# Thickness offset when the growth rate changes on crystallisation

## The model and the result

A model In₂O₃ film grows by atomic layer deposition at a fixed temperature. It starts fully amorphous at cycle $n=0$, and crystals appear as it grows. The cycle number is treated as a continuous variable, and $h(n)$ is the thickness averaged over a laterally unbounded surface. The premises are:

- Amorphous surface gains height $g_a$ per cycle, crystalline surface $g_c$ per cycle. Both are constant.
- Nuclei of zero initial size form at random on amorphous surface, at constant rate $I$ per area per cycle.
- Each crystal's footprint, seen from above, spreads from its nucleus as a disc whose radius grows by $u$ per cycle. Where its edge meets another crystal, that part of the edge stops; every other part continues radially outward by $u$ per cycle.
- Conversion of a surface point changes its later growth rate and leaves the height already deposited unchanged.

The result to be derived is, for late cycles,

$$h(n)\to g_c n-(g_c-g_a)\,\bar\tau,\qquad \bar\tau=\Gamma\!\left(\tfrac43\right)\left[\frac{3}{\pi I u^2}\right]^{1/3}.$$

The offset is the constant term $\Delta=-(g_c-g_a)\bar\tau$.

**Predict:** if crystals grow faster than amorphous film, does the late line extrapolate to positive or negative thickness at $n=0$?

Negative: $g_c>g_a$ gives $\Delta<0$. The film spent its early cycles growing at the lower rate.

### A simplification for both routes

Let nuclei also be placed, at the same rate $I$, on surface that is already crystalline. These phantom nuclei make the nucleation uniform in position and cycle.

**Predict:** do phantoms enlarge the crystalline area?

They do not. A nucleus at position $\mathbf y$ and cycle $m$ reaches a point $\mathbf x$ at cycle $m+|\mathbf x-\mathbf y|/u$. Suppose $\mathbf y$ had already been reached by an older crystal centred at $\mathbf y_0$ and born at $m_0$, so that $m_0+|\mathbf y-\mathbf y_0|/u\le m$. The triangle inequality then gives

$$m_0+\frac{|\mathbf x-\mathbf y_0|}{u}\le m_0+\frac{|\mathbf y-\mathbf y_0|}{u}+\frac{|\mathbf x-\mathbf y|}{u}\le m+\frac{|\mathbf x-\mathbf y|}{u}.$$

The older crystal reaches $\mathbf x$ no later than the phantom does. The same inequality, applied to points on the straight path from a nucleus to $\mathbf x$, shows that impingement does not delay the first arrival at $\mathbf x$. Discs may therefore be drawn as if they passed through one another.

## Route 1: follow the crystalline area

Let $X(n)$ be the crystalline area fraction. First add up all disc areas per unit surface, counting overlaps repeatedly. A disc born at cycle $m$ has area $\pi u^2(n-m)^2$, so this extended area is

$$X_e(n)=\int_0^n I\,\pi u^2(n-m)^2\,dm=\frac{\pi I u^2n^3}{3}.$$

**Predict:** how much of a small increase $dX_e$ converts amorphous surface?

The fraction $1-X$. Disc edges that arrive at a point between $n$ and $n+dn$ come from nuclei in a thin shell of positions and birth cycles. This shell is disjoint from the region that holds all earlier-arriving nuclei. For Poisson nucleation, counts in disjoint regions are independent, so a point that is still amorphous has conversion probability $dX_e$. Hence

$$\frac{dX}{dn}=(1-X)\,\pi I u^2n^2,\qquad X(0)=0.$$

Separating variables and integrating gives

$$1-X(n)=e^{-kn^3},\qquad k=\frac{\pi I u^2}{3}.$$

The mean growth per cycle is the area-weighted sum

$$\frac{dh}{dn}=g_a(1-X)+g_cX=g_c-(g_c-g_a)e^{-kn^3}.$$

With $h(0)=0$,

$$h(n)=g_cn-(g_c-g_a)\int_0^n e^{-km^3}\,dm.$$

**Predict:** what happens to the integral as $n$ grows?

It approaches a constant. Put $t=km^3$, so that $dm=\tfrac13k^{-1/3}t^{-2/3}dt$:

$$\int_0^\infty e^{-km^3}dm=\frac{k^{-1/3}}{3}\int_0^\infty t^{-2/3}e^{-t}dt=\frac{k^{-1/3}}{3}\,\Gamma\!\left(\tfrac13\right)=\Gamma\!\left(\tfrac43\right)k^{-1/3}.$$

Since $k^{-1/3}=[3/(\pi Iu^2)]^{1/3}$, this constant is $\bar\tau$, and the result follows.

## Route 2: follow one surface point

This route uses no area fraction and no differential equation. Choose one point and let $\tau$ be the cycle at which the first crystal reaches it.

**Predict:** what is the local height at a cycle $n\ge\tau$?

The point grew at $g_a$ for $\tau$ cycles and at $g_c$ for the remaining $n-\tau$:

$$h_{\text{local}}=g_a\tau+g_c(n-\tau)=g_cn-(g_c-g_a)\tau.$$

The task is now to find the mean of $\tau$.

Nuclei that can reach the point by cycle $T$ lie within distance $u(T-m)$ of it. With position and birth cycle as coordinates, they fill a cone of volume

$$V_T=\int_0^T\pi u^2(T-m)^2dm=\frac{\pi u^2T^3}{3}.$$

Place $N$ nuclei independently and uniformly in this cone. Choose $T$ so that their density is $N/V_T=I$:

$$T=\left[\frac{3N}{\pi I u^2}\right]^{1/3}.$$

**Predict:** what is the chance that a given nucleus arrives by cycle $s\le T$?

It must lie in the smaller cone of volume $V_s$, so the chance is $V_s/V_T=(s/T)^3$. All $N$ nuclei arrive later than $s$ with probability $[1-(s/T)^3]^N$. The mean of a non-negative variable is the integral of its survival probability. With $x=s/T$ and then $y=x^3$,

$$\langle\tau\rangle_N=T\int_0^1(1-x^3)^Ndx=\frac T3\int_0^1y^{-2/3}(1-y)^Ndy=T\,\frac{\Gamma(\frac43)\,\Gamma(N+1)}{\Gamma(N+\frac43)}.$$

The last step is the beta integral, with $\tfrac13\Gamma(\tfrac13)=\Gamma(\tfrac43)$. Inserting $T$ gives

$$\langle\tau\rangle_N=\Gamma\!\left(\tfrac43\right)\left[\frac{3}{\pi I u^2}\right]^{1/3}\frac{N^{1/3}\,\Gamma(N+1)}{\Gamma(N+\frac43)}.$$

Now let $N\to\infty$ at fixed $I$. The cone grows without bound, and the nuclei in any fixed part of it acquire Poisson statistics. By Stirling's formula the last fraction tends to 1, so $\langle\tau\rangle_N\to\bar\tau$. For $n\ge T$ the point has been converted in every arrangement of the $N$ nuclei, so averaging the local height gives $g_cn-(g_c-g_a)\langle\tau\rangle_N$. The limit is the stated late thickness.

This route also gives $\bar\tau$ a meaning: it is the mean cycle at which a surface point turns crystalline.

## What each route assumes

Both routes use the premises listed at the start: constant $g_a$, $g_c$, $I$ and $u$, circular spreading up to contact, random nucleation and unchanged height on conversion.

- **Route 1** also uses the independence of Poisson counts in disjoint regions, which supplies the factor $1-X$. It yields the thickness at every cycle, before the late limit is taken.
- **Route 2** also uses independent, uniform placement of a fixed number of nuclei, followed by the limit of infinite number at fixed density. It yields the offset directly, without the course of $X(n)$.

## When is a cycle late?

Route 1 gives the distance of the film from its late line:

$$h(n)-(g_cn+\Delta)=(g_c-g_a)\int_n^\infty e^{-km^3}dm.$$

In the integral $m\ge n$, so inserting the factor $m^2/n^2\ge1$ gives an upper bound:

$$\int_n^\infty e^{-km^3}dm\le\frac{e^{-kn^3}}{3kn^2}.$$

Take two model runs of 400 cycles, one cooler and one hotter. Both have assumed growths per cycle $g_a=$ 0.08 nm and $g_c=$ 0.12 nm. The nucleation rates and lateral speeds in the table are also assumed, so the outputs belong to the model.

| Quantity | Cooler run | Hotter run |
|---|---|---|
| $I$ (cm⁻² per cycle), assumed | 10⁷ | 10⁸ |
| $u$ (nm per cycle), assumed | 0.2 | 0.5 |
| $kn^3$ at the last cycle | 0.268 | 16.8 |
| Crystalline fraction $X$ | 0.235 | 1.00 |
| $\bar\tau$ (cycles) | 554 | 140 |
| Offset $\Delta$ (nm) | −22.2 | −5.58 |
| Thickness from the full integral (nm) | 33.0 | 42.4 |
| Thickness from the late line (nm) | 25.8 | 42.4 |

**Predict:** for which run may the late line be used?

For the hotter one. Its bound on the thickness difference is 1.7 × 10⁻⁸ nm. In the cooler run $kn^3<1$, and the late line falls below the full thickness by 7.15 nm.

The plot below shows the full thickness and the late line for both runs, continued past cycle 400 with $g_a=$ 0.08 nm, $g_c=$ 0.12 nm and each run's $I$ and $u$ from the table held fixed. Both late lines start at negative thickness. The hotter film joins its line well before the marked cycle, the cooler film only well after it.

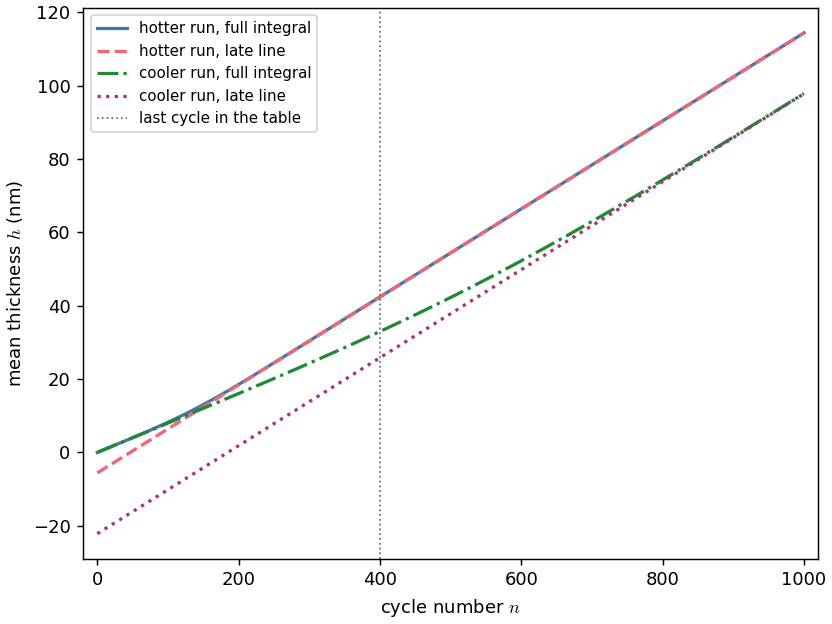

**Predict:** can the offset alone separate nucleation from lateral growth?

It cannot, because $I$ and $u$ enter through the product $Iu^2$. For $g_c\ne g_a$, solving for that product gives

$$Iu^2=\frac3\pi\left[\frac{\Gamma(\frac43)\,(g_c-g_a)}{-\Delta}\right]^3.$$